# The Hubbard–Stratonovich identity: limits and scaling for a charged island

## 1. Linearising a square

Let $v$ be a Hermitian operator on the Fock space of finitely many fermion orbitals. Let $v^2$ be an energy and $\tau>0$ an inverse energy, so that $\sqrt\tau\,v$ is dimensionless.

**Predict.** Which average of exponentials linear in $v$ gives $e^{-\tau v^2/2}$?

For a standard normal variable $x$, integration by parts shows that the average $g(k)$ of $e^{ikx}$ obeys $g'=-kg$. With $g(0)=1$, this gives $g=e^{-k^2/2}$. Setting $k=\sqrt\tau\,\lambda$ on each eigenvector of $v$, with eigenvalue $\lambda$, yields

$$e^{-\tau v^2/2}=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\,e^{-x^2/2+ix\sqrt\tau\,v}.\tag{1}$$

Completing the square gives the attractive partner,

$$e^{+\tau v^2/2}=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\,e^{-x^2/2+x\sqrt\tau\,v}.\tag{2}$$

For $\tau\lambda^2\ll1$, the average (1) is $1-\tau\lambda^2/2+\dots$. For $\tau\lambda^2\gg1$, phases of unit modulus cancel to an exponentially small result.

## 2. From interactions to squares

Take $W=\frac12\sum W_{ijkl}\,c_i^\dagger c_j^\dagger c_lc_k$ with $W_{ijkl}=W_{jilk}=W_{klij}^*$. Anticommutation gives

$$c_i^\dagger c_j^\dagger c_lc_k=(c_i^\dagger c_k)(c_j^\dagger c_l)-\delta_{jk}\,c_i^\dagger c_l .$$

In a basis of Hermitian one-body operators, the coefficients of the first term form a real symmetric matrix. Diagonalising it gives

$$W=\tfrac12\sum_g s_gv_g^2-\tfrac12\sum_{ijl}W_{ijjl}\,c_i^\dagger c_l,\qquad s_g=\pm1 .$$

A repulsive square ($s_g=+1$) becomes an average of unitary one-body propagators through (1). An attractive square becomes an average of positive ones through (2), and these are real if $v_g$ is a real matrix.

**Predict.** Can each square be treated separately?

Expanding the exponentials for two terms $A$ and $B$ of the Hamiltonian gives

$$e^{-\epsilon A}e^{-\epsilon B}-e^{-\epsilon(A+B)}=\tfrac12\epsilon^2[A,B]+O(\epsilon^3).$$

With $M$ slices of length $\epsilon=\tau/M$, the accumulated Trotter error is $O(1/M)$ at fixed $\tau$. It vanishes if all the squares and the one-body part commute.

## 3. The island and its dimensionless parameters

Model an aluminium island by unpaired electrons in nondegenerate levels $\pm(j-\frac12)\delta$, $j=1,2,\dots$, with spin included in the level label. The island is in equilibrium at temperature $T$ with a reservoir of chemical potential zero. The electron number $N$ and the level energy $H_0$ are measured from the state with the negative levels filled and the positive ones empty:

$$H=H_0+E_C(N-N_g)^2 .$$

Here $E_C>0$ is the charging energy and $N_g$ the dimensionless gate charge.

**Predict.** How many parameters remain, and how many slices are needed?

The three energies $E_C$, $\delta$ and $k_BT$ form two ratios. With $\beta=1/k_BT$, the parameters are

$$a=\beta E_C,\qquad b=\beta\delta,\qquad N_g .$$

The operator $v=\sqrt{2E_C}\,(N-N_g)$ commutes with $H_0$, so one slice with $\tau=\beta$ suffices. The traces converge absolutely, so (1) carries over to the infinite ladder. Put $\phi=\sqrt{2a}\,x$, $Z=\mathrm{Tr}\,e^{-\beta H}$ and $Z_0=\mathrm{Tr}\,e^{-\beta H_0}$. Then

$$\frac{Z(N_g)}{Z_0}=\int_{-\infty}^{\infty}\frac{d\phi}{\sqrt{4\pi a}}\,e^{-\phi^2/4a}\,e^{-i\phi N_g}\chi(\phi),\tag{3}$$

where $\chi=\mathrm{Tr}\,e^{-\beta H_0+i\phi N}/Z_0$. Each particle level contributes $1+y_je^{i\phi}$ to this trace, with $y_j=e^{-b(j-1/2)}$, and each hole level contributes the conjugate. Hence

$$\chi(\phi)=\prod_{j\ge1}\frac{|1+y_je^{i\phi}|^2}{(1+y_j)^2}>0 .$$

The lowest state with $N=n$ has level energy $\delta n^2/2$. Shifting the ladder shows that the excitations above it are the same for every $n$. Therefore $\chi\propto\sum_ne^{-bn^2/2+i\phi n}$, and (3) gives

$$Z\propto\sum_ne^{-bn^2/2-a(n-N_g)^2}=e^{-abN_g^2/2\kappa}\,\Theta,\qquad \Theta=\sum_ne^{-\kappa(n-\nu)^2},\tag{4}$$

with $\kappa=a+b/2$ and $\nu=aN_g/\kappa$. The mean number thus depends on two combinations of the three parameters:

$$\bar N=\nu+\frac1{2\kappa}\,\partial_\nu\ln\Theta .\tag{5}$$

## 4. Hot and cold limits

**Predict.** How can a continuous field register that $N$ is an integer?

Integer $N$ makes $\chi$ periodic. Poisson summation gives $\chi\propto\sum_me^{-(\phi-2\pi m)^2/2b}$, a row of peaks. Integrating each peak in (3) gives

$$\Theta=\sqrt{\frac\pi\kappa}\left[1+2\sum_{m\ge1}e^{-\pi^2m^2/\kappa}\cos2\pi m\nu\right].\tag{6}$$

**Hot island, $\kappa\ll\pi$.** The central peak dominates, and its two neighbours supply the leading correction:

$$\bar N\simeq\nu-\frac{2\pi}{\kappa}\,e^{-\pi^2/\kappa}\sin2\pi\nu .\tag{7}$$

This correction vanishes faster than any power of $\kappa$, so a power series in $\kappa$ misses charge quantisation.

**Cold island, $\kappa\gg\pi$.** Use the relative weights $w_n=e^{-\kappa n(n-2\nu)}$ from (4). For $0\le\nu\le1$, the states $n=0,1$ dominate and give $f=w_1/(1+w_1)$. To first order in the weights of $n=-1$ and $n=2$,

$$\bar N\simeq f+\frac{(2-f)w_2-(1+f)w_{-1}}{1+w_1}.\tag{8}$$

The function $f$ is a step at $\nu=1/2$ with slope $\kappa/2$, so its width $2/\kappa$ is proportional to $T$.

**Predict.** Where do the two regimes meet?

At $\nu=0$, the sum (4) runs in powers of $e^{-\kappa}$ and the sum (6) in powers of $e^{-\pi^2/\kappa}$. Both equal 0.0432 at $\kappa=\pi$, which defines the crossover

$$k_BT^*=\frac{E_C+\delta/2}{\pi}.$$

## 5. Level spacing and gate charge

**Predict.** Does one unit of gate charge add one electron?

Shifting $n$ in (4) shows that $\bar N$ rises by one when $\nu$ does. Since $\nu=N_g/(1+r)$ with $r=\delta/2E_C$, the gate period is $1+r$.

- For $r\ll1$, charging sets the period, and $\nu\simeq N_g(1-r)$.
- For $r\gg1$, the level spacing sets it, and $\nu\simeq(N_g/r)(1-1/r)$.

The two contributions are equal at $\delta=2E_C$.

Periodicity reduces large $N_g$ to $|\nu|\le1/2$. For small $\nu$ on a cold island, the states $n=\pm1$ give

$$\bar N\simeq2e^{-\kappa}\sinh2\kappa\nu=4\kappa e^{-\kappa}\nu\left[1+\tfrac16(2\kappa\nu)^2+\dots\right].$$

The response therefore crosses from linear to exponential at $|\nu|\sim1/2\kappa$.

## 6. The cost of complex weights

Define the mean phase $S$ as the integral (3) divided by the integral of the modulus of its integrand.

**Predict.** Does cooling strengthen or weaken the cancellation at $N_g=1/2$?

Because $\chi>0$, the modulus is the integrand at $N_g=0$, so $S=Z(N_g)/Z(0)$. For a hot island, (4) and (6) give

$$S\simeq e^{-(N_g/N_\times)^2}\left[1-4e^{-\pi^2/\kappa}\sin^2\pi\nu\right],\qquad N_\times^2=\frac2b+\frac1a .$$

By (4), the same Gaussian envelope multiplies a periodic function at any temperature. It suppresses $S$ for $|N_g|\gg N_\times$.

For $a\gg1$ and $N_g=1/2$, keep $n=0,1$ in the numerator and $n=0,\pm1$ in the denominator:

$$S\simeq e^{-a/4}\,(1+e^{-b/2})\,(1-2e^{-\kappa}).$$

Cooling thus strengthens the cancellation. Draw $K$ independent values of $\phi$ from the normalised modulus. The sample mean of $e^{-i\phi N_g}$ has mean-square error $(1-S^2)/K$, so its root-mean-square error falls to $S$ at $K=S^{-2}-1$. This count grows as $e^{E_C/2k_BT}$.

## 7. Numbers for the model island

Assume $E_C$ = 0.8 meV and $\delta$ = 0.002 meV; the results below belong to this model. Then $r$ = 0.00125, the gate period is 1.00125, and $T^*$ = 2.96 K.

**Predict.** Which expansion works near $T^*$?

The table gives $\bar N$ at $N_g=1/4$ and $S$ at $N_g=1/2$, the latter from the full sum (4).

| $T$ (K) | $\kappa$ | $\bar N$, full (5) | $\bar N$, hot (7) | $\bar N$, cold (8) | $S$ |
|---|---|---|---|---|---|
| 6 | 1.55 | 0.243 | 0.243 | 0.238 | 0.993 |
| 3 | 3.10 | 0.166 | 0.166 | 0.166 | 0.846 |
| 1 | 9.30 | 0.00944 | 0.0159 | 0.00944 | 0.195 |
| 0.3 | 31.0 | 1.83 × 10⁻⁷ | 0.102 | 1.83 × 10⁻⁷ | 8.57 × 10⁻⁴ |

At 3 K and $N_g=1/4$, both expansions agree with the full sum to within one percent. At 0.3 K, the envelope scale is $N_\times$ = 5.09, and resolving the mean phase at $N_g=1/2$ takes 1.4 × 10⁶ samples.

The passage from the hot limit (7) to the cold limit (8) appears when the full result (5) is plotted against $N_g$ at the four temperatures of the table, with $E_C$ = 0.8 meV and $\delta$ = 0.002 meV fixed. At 6 K the mean number stays close to the straight line $\bar N=\nu$, and at 3 K, near $T^*$, the sinusoidal correction in (7) is plain to see. Further cooling produces plateaus at integer $\bar N$, joined by steps whose width $2/\kappa$ shrinks from 0.22 at 1 K to 0.065 at 0.3 K.

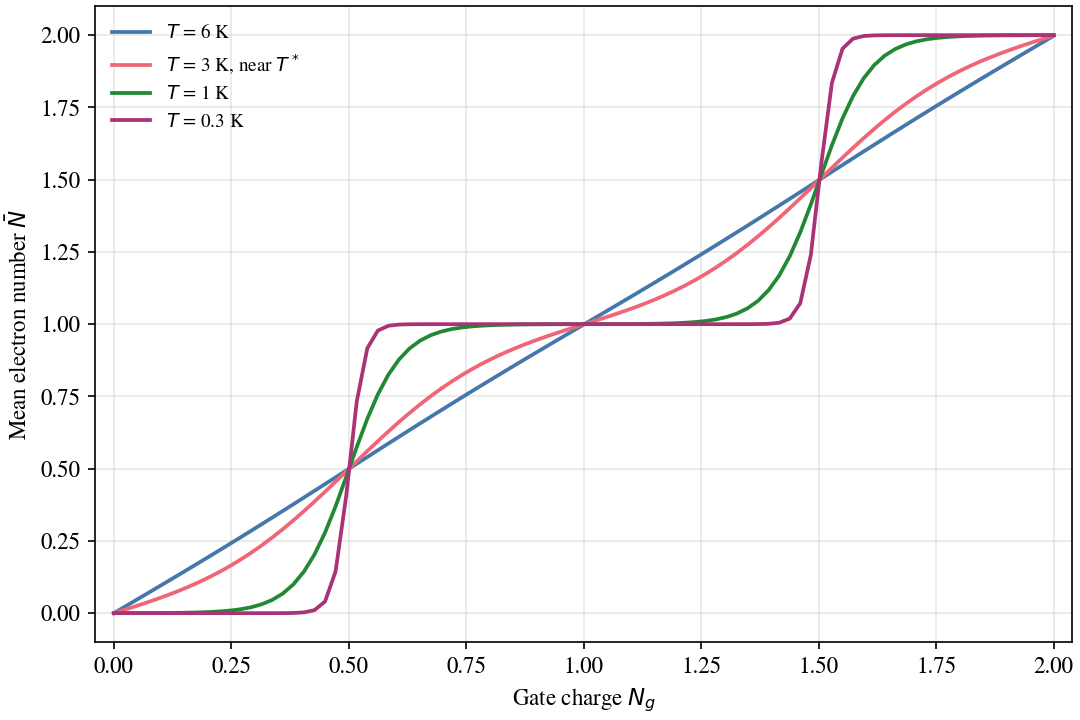

